# Genealogical coefficients for overlapping open shells: the two doublets of linear H₃

## Problem

Let $N$ electrons occupy $N$ real, normalised, linearly independent spatial orbitals $\varphi_1,\dots,\varphi_N$, one electron in each, with overlaps $\Omega_{ij}=\langle\varphi_i|\varphi_j\rangle$. A determinant is labelled by its spin string $m_1\dots m_N$, where $m_i=+\tfrac12$ is written $\alpha$ and $m_i=-\tfrac12$ is written $\beta$. Every determinant has the prefactor $(N!)^{-1/2}$ and its spatial orbitals in the order $1,\dots,N$.

A Yamanouchi–Kotani configuration state function (CSF) is labelled by its total spin projection and by a path of running spins $S_0=0,S_1,\dots,S_N$, with $S_i=S_{i-1}\pm\tfrac12\ge0$. The running projections of a string are $M_i=m_1+\dots+m_i$. Phases follow the Condon–Shortley convention.

Linear H₃ is modelled by three protons with equal spacing $R$, numbered along the line. Each carries a function $\varphi_i=(\zeta^3/\pi)^{1/2}e^{-\zeta r_i}$, where $r_i$ is the distance from proton $i$. The exponent has the assumed value $\zeta$ = 1 in units of $1/a_0$, with $a_0$ the Bohr radius. All numerical results belong to this model.

**(a)** Derive the coefficient of a determinant in a CSF, and construct the two doublets of three open shells.

**(b)** Find where the assumption $\Omega_{ij}=\delta_{ij}$ enters the proof that the CSFs are orthonormal, and derive the leading correction when it is dropped.

**(c)** Obtain the overlap matrix of the two doublets of H₃.

**(d)** Find the correction to the determinant coefficients that restores orthonormality.

**(e)** Evaluate the corrections at $R$ = 1.5 Å, and compare the overlap of the doublets with that at 1.0 Å and 2.5 Å.

## Solution

### (a) The product rule

One step couples the spin $S'$ of the preceding electrons to the spin $\hat{\mathbf j}$ of one more electron. Put $k=S'+\tfrac12$. For total projection $M$ with $|M|<k$, the available states are $|S',M-\tfrac12\rangle\alpha$ and $|S',M+\tfrac12\rangle\beta$. In this basis the operator

$$\hat S^2=\hat S'^2+\hat j^2+2\hat S'_z\hat j_z+\hat S'_+\hat j_-+\hat S'_-\hat j_+$$

has the matrix

$$\begin{pmatrix}k^2+M&\sqrt{k^2-M^2}\\ \sqrt{k^2-M^2}&k^2-M\end{pmatrix}.$$

Its eigenvalues are $k(k+1)$ for the up step, $S=k$, and $k(k-1)$ for the down step, $S=k-1$. With Condon–Shortley signs the corresponding eigenvectors are the first and second columns of

$$U=\frac1{\sqrt{2k}}\begin{pmatrix}\sqrt{k+M}&-\sqrt{k-M}\\ \sqrt{k-M}&\sqrt{k+M}\end{pmatrix}.$$

For $|M|=k$ there is a single state, which belongs to the up step and has coefficient 1. Substituting $k=S$ in the first column and $k=S+1$ in the second gives the step factors in terms of the values $S,M$ **after** the step:

$$f_{\rm up}=\sqrt{\frac{S+2mM}{2S}},\qquad f_{\rm down}=-2m\sqrt{\frac{S+1-2mM}{2S+2}}.\tag{1}$$

A string fixes every $M_i$, so repeating the step gives one product for each string. The spin function of path $\mu$ is

$$\Theta_\mu=\sum_{\mathbf m}C_{\mathbf m\mu}\,|m_1\dots m_N\rangle,\qquad C_{\mathbf m\mu}=\prod_{i=1}^N f_i(S_i,M_i,m_i).\tag{2}$$

The sum runs over strings with the chosen total projection, and a coefficient is zero if any $|M_i|>S_i$. Each step is an orthogonal transformation, since $U^{\mathsf T}U=1$. Induction on $N$ therefore gives $C^{\mathsf T}C=1$: the coefficient vectors are orthonormal.

For three electrons with $S_3=M_3=\tfrac12$, path $A$ is $(\tfrac12,0,\tfrac12)$ and path $B$ is $(\tfrac12,1,\tfrac12)$. For example, the string $\alpha\beta\alpha$ on path $B$ has the factors $1$, $1/\sqrt2$ and $-1/\sqrt3$. The full result is

$$\Theta_A=\frac{\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt2},\qquad \Theta_B=\frac{2\,\alpha\alpha\beta-\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt6}.\tag{3}$$

### (b) Where orbital orthogonality enters

Let $\Phi=\varphi_1(1)\cdots\varphi_N(N)$. The CSF belonging to a spin function $\Theta$ is

$$\Psi[\Theta]=\frac1{\sqrt{N!}}\sum_P\operatorname{sgn}(P)\,P(\Phi\Theta),$$

where $P$ permutes space and spin coordinates together. This map is linear and sends each spin string to its determinant. Hence $\Psi_\mu=\Psi[\Theta_\mu]$ has the determinant coefficients (2) for any overlaps. The total spin operators commute with every $P$, so $\Psi_\mu$ also keeps its spin quantum numbers for any overlaps.

The assumption enters on passing from orthonormal coefficient vectors to orthonormal wavefunctions. In the scalar product of two CSFs, the double sum over permutations reduces to $N!$ copies of a single sum. Each term factorises into a space part and a spin part:

$$G_{\mu\nu}=\langle\Psi_\mu|\Psi_\nu\rangle=\sum_P\operatorname{sgn}(P)\Big(\prod_i\Omega_{i,P(i)}\Big)\langle\Theta_\mu|P|\Theta_\nu\rangle.\tag{4}$$

If $\Omega_{ij}=\delta_{ij}$, the product vanishes for every permutation other than the identity, and $G=C^{\mathsf T}C=1$. **This removal of the permutations is the step that uses orbital orthogonality.**

Now drop the assumption, and let $\varepsilon$ be the largest $|\Omega_{ij}|$ with $i\ne j$. A permutation that moves $n$ electrons contributes $n$ off-diagonal factors. No permutation moves a single electron, so there is no linear term. The transpositions have sign $-1$ and move two electrons, which gives, at fixed $N$,

$$\boxed{G=1-\sum_{i<j}\Omega_{ij}^2\,P_{ij}+\mathcal O(\varepsilon^3)}\tag{5}$$

Here $P_{ij}$ is the matrix, in the basis $\Theta_\mu$, of the exchange of spins $i$ and $j$.

### (c) The overlap matrix of the two doublets

**Spin matrices.** Exchanging spins in (3) and projecting back on $\Theta_A,\Theta_B$ gives

$$P_{12}=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\quad P_{23}=\frac12\begin{pmatrix}1&\sqrt3\\ \sqrt3&-1\end{pmatrix},\quad P_{13}=\frac12\begin{pmatrix}1&-\sqrt3\\-\sqrt3&-1\end{pmatrix}.$$

These satisfy $P_{12}+P_{23}+P_{13}=0$. The two cyclic permutations are even, and their matrices add to $P_{12}P_{23}+P_{23}P_{12}=-1$. All six terms of (4) together give

$$G=1-\Omega_{12}^2P_{12}-\Omega_{23}^2P_{23}-\Omega_{13}^2P_{13}-\Omega_{12}\Omega_{23}\Omega_{13}.$$

For equal spacings write $\Omega_{12}=\Omega_{23}=s$ and $\Omega_{13}=t$. Then

$$\boxed{G=(1-s^2t)\,1+(s^2-t^2)\,P_{13}}\tag{6}$$

The diagonal elements are $G_{AA}=1-s^2t+\tfrac12(s^2-t^2)$ and $G_{BB}=1-s^2t-\tfrac12(s^2-t^2)$. The off-diagonal element is $G_{AB}=-\tfrac{\sqrt3}{2}(s^2-t^2)$.

**Check by determinants.** By Löwdin's rule, the overlap of two Slater determinants is the determinant of their spin-orbital overlaps. In the order $\alpha\alpha\beta,\ \alpha\beta\alpha,\ \beta\alpha\alpha$ these overlaps form the matrix

$$D=\begin{pmatrix}1-s^2&s^2t-s^2&s^2t-t^2\\ s^2t-s^2&1-t^2&s^2t-s^2\\ s^2t-t^2&s^2t-s^2&1-s^2\end{pmatrix},$$

and $C^{\mathsf T}DC$ reproduces (6).

**Counting orders.** Put $\rho=\zeta R$ and use the coordinates $\xi=(r_1+r_2)/R$ and $\eta=(r_1-r_2)/R$. The neighbour overlap is

$$s=\frac{\rho^3}{4}\int_1^\infty\!d\xi\int_{-1}^1\!d\eta\,(\xi^2-\eta^2)e^{-\rho\xi}=e^{-\rho}\Big(1+\rho+\frac{\rho^2}{3}\Big).\tag{7}$$

The overlap $t$ of the end orbitals is the same function at $2\rho$. It follows that

$$s^2-t=e^{-2\rho}\Big(\frac{\rho^2}{3}+\frac{2\rho^3}{3}+\frac{\rho^4}{9}\Big)>0.$$

Thus $0<t<s^2$, and both $t^2$ and $s^2t$ are smaller than $s^4$. Equation (6) becomes $G=1+s^2P_{13}+\mathcal O(s^4)$.

After each CSF has been normalised, their overlap is

$$\Delta=\frac{G_{AB}}{\sqrt{G_{AA}G_{BB}}}=-\frac{\sqrt3\,(s^2-t^2)}{\sqrt{4(1-s^2t)^2-(s^2-t^2)^2}}=-\frac{\sqrt3}{2}s^2+\mathcal O(s^4).\tag{8}$$

Since $t<s^2<s$, this overlap is negative at every finite spacing. Rescaling the two CSFs therefore cannot make them orthogonal.

Equation (8) and its leading term are plotted against the spacing $R$, with $s$ and $t$ from (7) at fixed $\zeta$ = 1 in units of $1/a_0$. The overlap is negative throughout and approaches zero as the protons separate, with $|\Delta|$ falling to 0.01 at $R$ = 2.56 Å. The leading term follows the closed form closely except at the shortest spacings, where $s$ approaches 1 and the leading term underestimates $|\Delta|$.

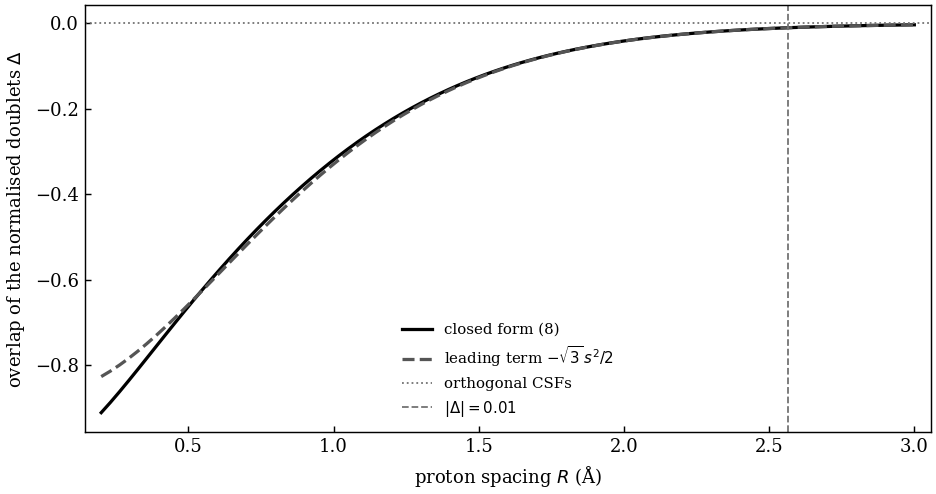

### (d) The corrected coefficients

**Diagonalising the overlap.** By (6), $G$ has the eigenvectors of $P_{13}$:

$$\Theta_u=\tfrac{\sqrt3}{2}\Theta_A-\tfrac12\Theta_B,\qquad \Theta_g=\tfrac12\Theta_A+\tfrac{\sqrt3}{2}\Theta_B.$$

Their $P_{13}$ eigenvalues are $+1$ and $-1$. Inversion through the middle proton exchanges $\varphi_1$ and $\varphi_3$. Restoring the orbital order takes one transposition, so inversion sends $\Psi[\Theta]$ to $-\Psi[P_{13}\Theta]$. Hence $\Psi[\Theta_u]$ has odd parity and $\Psi[\Theta_g]$ has even parity. Their squared norms are the eigenvalues of $G$:

$$n_u=(1-t)(1+t+s^2),\qquad n_g=1+t^2-s^2(1+t).\tag{9}$$

The first is positive because $0<t<1$. Linear independence of the orbitals requires $\det\Omega=(1-t)(1+t-2s^2)>0$, so $s^2<\tfrac12(1+t)$ and $n_g>\tfrac12(1-t)^2>0$. The two doublets thus remain linearly independent, and $G^{-1/2}$ exists.

**Orthonormalisation.** A rotation of an orthonormal pair is again orthonormal, so a convention is needed. Take the symmetric choice $C'=CG^{-1/2}$, for which $C'^{\mathsf T}DC'=1$. Because $P_{13}^2=1$,

$$G^{-1/2}=x_0+x_1P_{13},\qquad x_0=\frac{n_u^{-1/2}+n_g^{-1/2}}2,\qquad x_1=\frac{n_u^{-1/2}-n_g^{-1/2}}2.\tag{10}$$

Expanding the inverse square roots gives

$$x_0=1+\tfrac12s^2t+\tfrac38s^4+\mathcal O(s^6),\qquad x_1=-\tfrac12(s^2-t^2)+\mathcal O(s^6).$$

The first correction is therefore $\Theta'_\mu=\Theta_\mu-\tfrac12s^2P_{13}\Theta_\mu$. The exchange $P_{13}$ swaps $\alpha\alpha\beta$ with $\beta\alpha\alpha$ and leaves $\alpha\beta\alpha$ unchanged. Through order $s^2$,

$$\boxed{\begin{aligned}\Theta'_A&=\frac{\tfrac12s^2\,\alpha\alpha\beta+(1-\tfrac12s^2)\,\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt2}\\ \Theta'_B&=\frac{(2+\tfrac12s^2)\,\alpha\alpha\beta-(1-\tfrac12s^2)\,\alpha\beta\alpha-(1+s^2)\,\beta\alpha\alpha}{\sqrt6}\end{aligned}}\tag{11}$$

Both functions are combinations of doublets, so their total spin is still $\tfrac12$. The string $\alpha\alpha\beta$, excluded from path $A$ by the rule $|M_2|\le S_2$, now appears in $\Theta'_A$. The intermediate spin $S_2$ is therefore no longer sharp in this spin function.

**Effect on a probability.** Inverting the definitions of $\Theta_u$ and $\Theta_g$ gives $\Theta_A=\tfrac{\sqrt3}{2}\Theta_u+\tfrac12\Theta_g$ and $\Theta_B=-\tfrac12\Theta_u+\tfrac{\sqrt3}{2}\Theta_g$. The probabilities of odd parity in the normalised but uncorrected CSFs are then

$$w_A=\frac{3n_u}{3n_u+n_g}=\frac34+\frac38s^2+\mathcal O(s^4),\qquad w_B=\frac{n_u}{n_u+3n_g}=\frac14+\frac38s^2+\mathcal O(s^4).\tag{12}$$

For an orthonormal pair spanning this space, the two probabilities add to the trace of the projector on odd parity, which is 1. The uncorrected pair exceeds this sum by $\tfrac34s^2$ in leading order. Multiplication by $G^{-1/2}$ divides each parity component by its own norm, so the functions defined by (10) have the probabilities $\tfrac34$ and $\tfrac14$ again.

### (e) Size of the correction in H₃

At $R$ = 1.5 Å the reduced spacing is $\rho$ = 2.835. Equation (7) gives $s$ = 0.3826 and $t$ = 0.0600, so the expansion parameter is $s^2$ = 0.1464.

Equation (6) gives $G_{AA}$ = 1.0626, $G_{BB}$ = 0.9198 and $G_{AB}$ = -0.1236, in place of 1, 1 and 0. The angle between the two CSFs, $\arccos\Delta$, is 97.2° in place of a right angle. The squared norms of the parity eigenfunctions are $n_u$ = 1.1340 and $n_g$ = 0.8484.

The table compares the closed form (8) with its leading term. The last column is the relative amount by which the leading term exceeds the closed form in magnitude.

| $R$ (Å) | $s$ | $t$ | $\Delta$ | $-\tfrac{\sqrt3}{2}s^2$ | Excess (%) |
|---|---|---|---|---|---|
| 1.0 | 0.6166 | 0.2179 | -0.31941 | -0.32921 | 3.1 |
| 1.5 | 0.3826 | 0.0600 | -0.12506 | -0.12676 | 1.4 |
| 2.5 | 0.1169 | 0.0032 | -0.01182 | -0.01183 | 0.067 |

Across these three spacings, both $|\Delta|$ and the excess decrease as $R$ grows. Solving (8) for $|\Delta|$ = 0.01 gives $R$ = 2.56 Å.

The determinant coefficients at $R$ = 1.5 Å are:

| CSF | String | Product rule (2) | First correction (11) | Closed form (10) |
|---|---|---|---|---|
| $A$ | $\alpha\alpha\beta$ | 0 | 0.0517 | 0.0518 |
| $A$ | $\alpha\beta\alpha$ | 0.7071 | 0.6554 | 0.6640 |
| $A$ | $\beta\alpha\alpha$ | -0.7071 | -0.7071 | -0.7158 |
| $B$ | $\alpha\alpha\beta$ | 0.8165 | 0.8464 | 0.8565 |
| $B$ | $\alpha\beta\alpha$ | -0.4082 | -0.3784 | -0.3834 |
| $B$ | $\beta\alpha\alpha$ | -0.4082 | -0.4680 | -0.4731 |

Define the distance between two columns as the root of the sum of the six squared differences. The product rule lies at a distance of 0.105 from the closed form, and the first correction reduces this to 0.0175. The coefficient of $\beta\alpha\alpha$ in $\Theta'_A$ is $-x_0/\sqrt2$, so its change begins at order $s^4$ and is absent from (11).

Finally, (12) gives $w_A$ = 0.800 and $w_B$ = 0.308 at this spacing. Their sum exceeds the value 1 of an orthonormal pair by 0.1086, of which the leading term $\tfrac34s^2$ gives the estimate 0.1098.